# Peak-current invariant of Kolmogorov–Avrami–Ishibashi switching

**Problem.** A ferroelectric capacitor is switched by a voltage step. The switched fraction follows the Kolmogorov–Avrami–Ishibashi law with exponent $n>1$ and characteristic time $t_0$. Show that the height $i_{\max}$ and the time $t_{\max}$ of the current peak obey

$$\frac{i_{\max}t_{\max}}{2P_sA}=(n-1)\exp\!\left(-\frac{n-1}{n}\right),$$

and that a single current transient therefore determines $n$ without a fit of $t_0$.

## Premises and conventions

1. The film has thickness $d$ and electrode area $A$. The $z$ axis points from electrode 1 to electrode 2, and $V$ is the potential of electrode 1 minus that of electrode 2.
2. The film is insulating and contains no free charge. No displacement flux leaves through its side faces, and the outer faces of the electrodes carry no charge.
3. In the film $D_z=\varepsilon E_z+P_z$, with the same constant $\varepsilon$ in both domain orientations. The switchable polarisation $P_z$ is $-P_s$ in unswitched and $+P_s$ in switched volume.
4. The voltage steps to a constant value $V>0$ at $t=0$. Time is counted from this step. The film starts fully unswitched.
5. The switched volume fraction is
$$f(t)=1-\exp\!\left[-\left(\frac{t}{t_0}\right)^n\right],\qquad n>1,\quad t_0>0,$$
with $n$ and $t_0$ constant during the transient.
6. The current $i(t)$ is counted positive when it flows onto electrode 1. It is considered for $t>0$, so the charging pulse of the linear dielectric at $t=0$ is excluded.

## Step 1: from switched fraction to current

By Gauss's law, the free charge on electrode 1 equals the flux of $D_z$ through any plane in the film parallel to the electrodes. This flux is the same for all such planes, because the film holds no free charge and no flux leaves at the sides. Averaging it over the thickness gives

$$q=A\left(\varepsilon\frac{V}{d}+\bar P\right),$$

since the line integral of $E_z$ across the film is $V$. Here $\bar P$ is the volume average of $P_z$:

$$\bar P=P_sf-P_s(1-f)=P_s(2f-1).$$

For $t>0$ the voltage is constant, so the first term of $q$ does not contribute to the current:

$$i=\frac{dq}{dt}=A\frac{d\bar P}{dt}=2P_sA\,\frac{df}{dt}.$$

The factor of two arises because each switched volume element changes its polarisation from $-P_s$ to $+P_s$.

Integration over the whole transient, with $f(0)=0$ and $f(\infty)=1$, gives the switched charge

$$Q=\int_0^\infty i\,dt=2P_sA.$$

The denominator of the invariant is therefore the area under the current record. Neither $P_s$ nor $A$ has to be known separately.

## Step 2: position of the peak

Differentiating $f$ by the chain rule gives

$$i(t)=Q\,\frac{n}{t_0}\left(\frac{t}{t_0}\right)^{n-1}\exp\!\left[-\left(\frac{t}{t_0}\right)^n\right].$$

This is positive for $t>0$, so $i$ and $\ln i$ have their maximum at the same time. The logarithmic derivative is

$$\frac{d\ln i}{dt}=\frac{n-1}{t}-\frac{n\,t^{n-1}}{t_0^n}
=\frac1t\left[n-1-n\left(\frac{t}{t_0}\right)^n\right].$$

The bracket falls strictly with $t$. It starts at $n-1>0$ and tends to $-\infty$, so it changes sign once, from plus to minus. The current thus has one maximum, located by

$$\left(\frac{t_{\max}}{t_0}\right)^n=\frac{n-1}{n},\qquad
t_{\max}=t_0\left(\frac{n-1}{n}\right)^{1/n}.$$

For $0<n\le1$ the bracket would be negative at every $t>0$, and no peak would exist at a positive time. This is why $n>1$ is required.

## Step 3: the invariant

Write $u=(t/t_0)^n$. Multiplying the current by $t$ raises the power of $t/t_0$ from $n-1$ to $n$ and cancels the prefactor $1/t_0$:

$$\frac{i\,t}{Q}=n\,u\,e^{-u}.$$

At the current peak $u=(n-1)/n$. Hence

$$\boxed{\frac{i_{\max}t_{\max}}{2P_sA}=(n-1)\exp\!\left(-\frac{n-1}{n}\right)\equiv g(n)}$$

The time $t_0$ has dropped out: at fixed $n$ and $Q$, the peak time is proportional to $t_0$ and the peak current to $1/t_0$.

## Step 4: the invariant determines $n$ uniquely

Differentiation of $g$ gives

$$g'(n)=\left[1-\frac{n-1}{n^2}\right]e^{-(n-1)/n}
=\frac{n^2-n+1}{n^2}\,e^{-(n-1)/n}.$$

Since $n^2-n+1=(n-\tfrac12)^2+\tfrac34>0$, the function $g$ increases strictly. It tends to 0 as $n\to1^+$ and to infinity as $n\to\infty$. Every positive measured value

$$K=\frac{i_{\max}t_{\max}}{Q}$$

therefore belongs to exactly one exponent $n>1$.

**Solution by iteration.** The equation $g(n)=K$ is equivalent to

$$n=\varphi(n),\qquad \varphi(N)=1+K\,e^{1-1/N}.$$

Let the starting value $N$ exceed the root $n$. Because $\varphi$ increases, $\varphi(N)>\varphi(n)=n$. Because $g(N)>K$,

$$N-1=g(N)\,e^{1-1/N}>K\,e^{1-1/N}=\varphi(N)-1,$$

so $\varphi(N)<N$. The iterates fall and stay above the root. They converge, and by continuity their limit is a solution of $n=\varphi(n)$, which is the unique root.

**Propagation of error.** From $\ln g=\ln(n-1)-1+1/n$,

$$\frac{d\ln g}{d\ln n}=\frac{n}{n-1}-\frac1n=1+\frac{1}{n(n-1)}.$$

To first order, a relative error $\delta K/K$ thus produces

$$\frac{\delta n}{n}=\frac{\delta K/K}{1+1/[n(n-1)]},$$

which is smaller in magnitude than $\delta K/K$.

## Step 5: a consistency condition from the same record

The fraction switched up to the current peak is

$$f_m=\frac1Q\int_0^{t_{\max}}i\,dt=1-\exp\!\left(-\frac{n-1}{n}\right).$$

Solving for the exponent gives a second expression free of $t_0$:

$$n=\frac{1}{1+\ln(1-f_m)}.$$

If the premises hold, this value agrees with the one from $g(n)=K$. Disagreement beyond the reading errors shows that at least one premise is violated.

## Numerical illustration

Consider a model capacitor with an epitaxial PbZr$_x$Ti$_{1-x}$O$_3$ film, $x$ = 0.2, whose polarisation axis is normal to the electrodes and which satisfies the premises above. The following readings are posed for this model:

| Quantity | Value |
|---|---|
| Peak current $i_{\max}$ | 0.7 mA |
| Peak time $t_{\max}$ | 100 ns |
| Area under the transient $Q$ | 1.4 × 10⁻¹⁰ C |
| Electrode area $A$ | 10⁻⁶ cm² |

**Invariant.** The readings give $K=i_{\max}t_{\max}/Q$ = 0.500.

**Exponent.** The iteration starts at $N$ = 2. Since $g(N)$ = 0.607 exceeds $K$, this value lies above the root and is a valid start. The first three iterates are 1.824, 1.786 and 1.776. The converged solution is $n$ = 1.773.

The exponent $n$ is varied along the horizontal axis, and the curve shows the invariant $g(n)$, which contains no other parameter. It rises steadily and crosses the level $K$ = 0.500 given by the readings only once, at $n$ = 1.773.

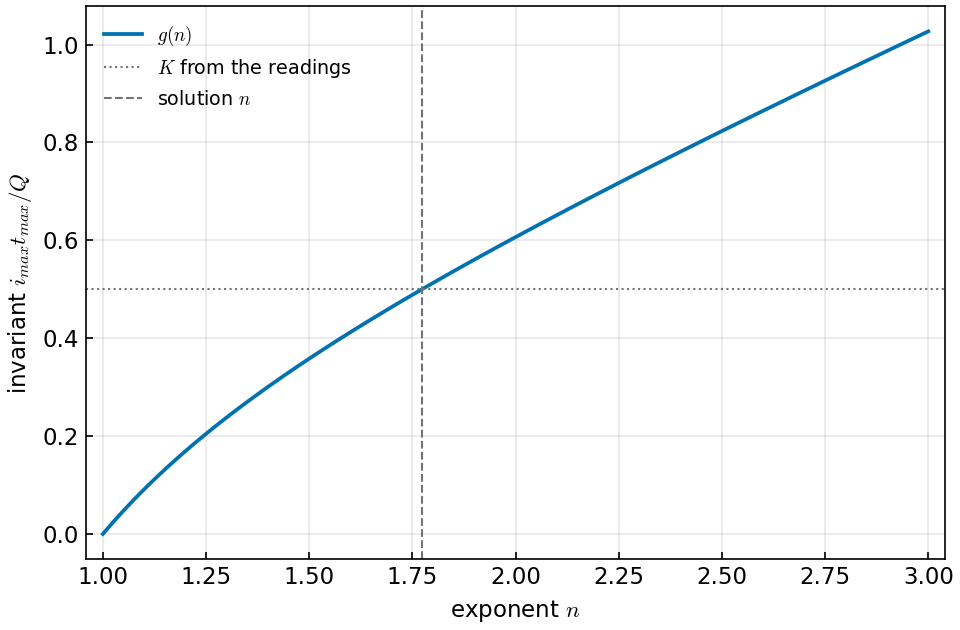

**Error.** For an assumed relative error of 3 % in $K$, the first-order relative error of $n$ is 1.7 %.

**Characteristic time.** Although $t_0$ was not needed to find $n$, it now follows from Step 2:

$$t_0=t_{\max}\left(\frac{n}{n-1}\right)^{1/n},$$

which gives $t_0$ = 160 ns.

**Polarisation.** From $Q=2P_sA$, the model film has $P_s=\tfrac12\,Q/A$ = 0.700 C/m².

**Consistency condition.** The record must show a switched fraction $f_m$ = 0.353 at the current peak, which corresponds to a partial charge of 4.95 × 10⁻¹¹ C.

The single transient of this model capacitor therefore yields the exponent $n$ = 1.77 from its peak height, peak time and area.